\section*{Compensating a drive-field error in the inversion pulse $(\pi/2)_x\,\pi_y\,(\pi/2)_x$}

\subsection*{Model and conventions}

An ensemble of identically oriented NV centres in diamond is driven by a microstrip line. Each centre is modelled as a two-level system driven on resonance, without relaxation. In the rotating frame its state is a Bloch vector $\mathbf M$ of length $M_0$, which starts along $+z$. Pulses are written in time order, and rotations are right-handed, so a positive rotation about $x$ carries $+z$ towards $-y$:
\begin{equation}
R_x(\theta)=\begin{pmatrix}1&0&0\\0&\cos\theta&-\sin\theta\\0&\sin\theta&\cos\theta\end{pmatrix},\qquad
R_y(\phi)=\begin{pmatrix}\cos\phi&0&\sin\phi\\0&1&0\\-\sin\phi&0&\cos\phi\end{pmatrix}.
\end{equation}
The pulse durations are fixed. A centre that sees $(1+e)$ times the nominal drive amplitude turns through $(1+e)$ times the nominal angle. The task is to find the final $M_z$ as a function of $e$.

\subsection*{A wrong attempt}

\textbf{This derivation is wrong. Look for the fault as you read.}

The central pulse is the longest, so give it the error:
\begin{equation}
\mathbf M_{\text{end}}=R_x\!\left(\tfrac{\pi}{2}\right)R_y\bigl(\pi(1+e)\bigr)R_x\!\left(\tfrac{\pi}{2}\right)\begin{pmatrix}0\\0\\M_0\end{pmatrix}.
\label{eq:wrong}
\end{equation}
The first pulse puts $\mathbf M$ along $-y$. The central pulse turns about $y$ and leaves it there. The last pulse carries it to $-z$:
\begin{equation}
\frac{M_z}{M_0}=-1\quad\text{for every }e.\qquad\text{(wrong)}
\label{eq:wrongresult}
\end{equation}

\subsection*{The symptom}

\emph{Stop and predict: what should $M_z$ be when $e=-1$?}

At $e=-1$ the drive amplitude is zero. Nothing turns the vector, so $M_z=+M_0$. Equation~\eqref{eq:wrongresult} claims a full inversion without a drive field.

\subsection*{The faulty line}

The fault is in equation~\eqref{eq:wrong}. Its outer rotations keep the angle $\pi/2$ whatever the amplitude. All three pulses reach a given centre through the same line, so all three angles carry the factor $1+e$.

\subsection*{The mended derivation}

Let
\begin{equation}
\theta=\frac{\pi}{2}(1+e),\qquad s=\sin\frac{\pi e}{2},\qquad\text{so that}\quad \cos\theta=-s .
\end{equation}
The outer pulses turn by $\theta$ and the central one by $2\theta$.

\emph{Predict: does the first pulse still leave $\mathbf M$ along the axis of the second?}

For small nonzero $e$ it does not, because a $z$ component remains:
\begin{equation}
\mathbf M_1=M_0\begin{pmatrix}0\\-\sin\theta\\\cos\theta\end{pmatrix}.
\end{equation}
The central pulse keeps the $y$ component and turns the remainder:
\begin{equation}
\mathbf M_2=M_0\begin{pmatrix}\cos\theta\,\sin2\theta\\-\sin\theta\\\cos\theta\,\cos2\theta\end{pmatrix}.
\end{equation}
Its $z$ component is $s(1-2s^2)M_0$, whereas before the central pulse it was $-sM_0$. For small $e$ the central pulse therefore reverses the error left by the first.

\emph{Predict: which power of $s$ will survive the last pulse?}

The third row of $R_x(\theta)$ gives
\begin{equation}
\frac{M_z}{M_0}=\cos^2\theta\,\cos2\theta-\sin^2\theta .
\end{equation}
Insert $\cos2\theta=2s^2-1$ and $\sin^2\theta=1-s^2$. The terms in $s^2$ cancel:
\begin{equation}
\boxed{\frac{M_z}{M_0}=-1+2\sin^4\frac{\pi e}{2}}
\label{eq:right}
\end{equation}
At $e=-1$ this gives $+1$, as it must.

A single $\pi$ pulse with the same amplitude error gives
\begin{equation}
\frac{M_z}{M_0}=\cos2\theta=-1+2\sin^2\frac{\pi e}{2}.
\label{eq:single}
\end{equation}
Define the inversion defect as $\delta=1+M_z/M_0$. To leading order in $e$,
\begin{equation}
\delta_{\text{single}}\simeq\frac{\pi^2e^2}{2},\qquad
\delta_{\text{composite}}\simeq\frac{\pi^4e^4}{8}.
\end{equation}
The defect falls from second to fourth order.

The amplitude error $e$ runs from $-1$, where there is no drive, to $1$, where the amplitude is twice nominal, in the plot of the final $M_z/M_0$ for the single and the composite pulse. The composite curve stays close to $-1$ over a wider range around $e=0$. Both curves rise to $+1$ at the two ends, while the wrong result stays at $-1$ throughout.

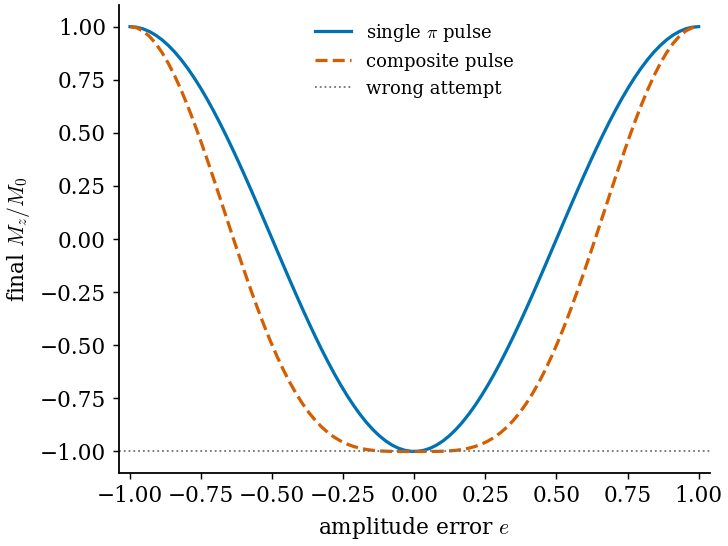

\subsection*{Size of the error above the microstrip}

Model the line as a thin strip of width $w$ with uniform current $I$, and count the field of this current alone. On the centreline at height $hw$, the vertical contributions cancel by symmetry. With $u$ the lateral position in units of $w$, the horizontal ones add to
\begin{equation}
B(h)=\frac{\mu_0 I}{2\pi w}\int_{-1/2}^{1/2}\frac{h\,du}{u^2+h^2}
=\frac{\mu_0 I}{\pi w}\arctan\frac{1}{2h}.
\end{equation}
The field direction is the same at every height on the centreline, so the drive amplitude scales with $B$. If the pulses are calibrated at $h_0$, centres at $h_1$ have
\begin{equation}
1+e=\frac{\arctan\bigl(1/(2h_1)\bigr)}{\arctan\bigl(1/(2h_0)\bigr)} .
\end{equation}

\emph{Predict the sign of $e$ for centres above the calibration height.}

The arctangent falls with height, so $e$ is negative. For assumed heights $h_0=0.1$ and $h_1=0.25$, the result is $e=-0.194$. The centres at $h_1$ then end as follows:

\begin{center}
\begin{tabular}{lcc}
Calculation & $M_z/M_0$ & $\delta$ \\ \hline
Single $\pi$ pulse, equation~\eqref{eq:single} & −0.820 & 0.180 \\
Composite pulse, equation~\eqref{eq:right} & −0.984 & 0.0162 \\
Wrong attempt, equation~\eqref{eq:wrongresult} & $-1$ & 0
\end{tabular}
\end{center}

The slip therefore misstates $M_z$ by 0.0162 $M_0$ in this model: it hides the whole remaining defect of the composite pulse. The composite defect is $s^2=0.0899$ times that of the single pulse.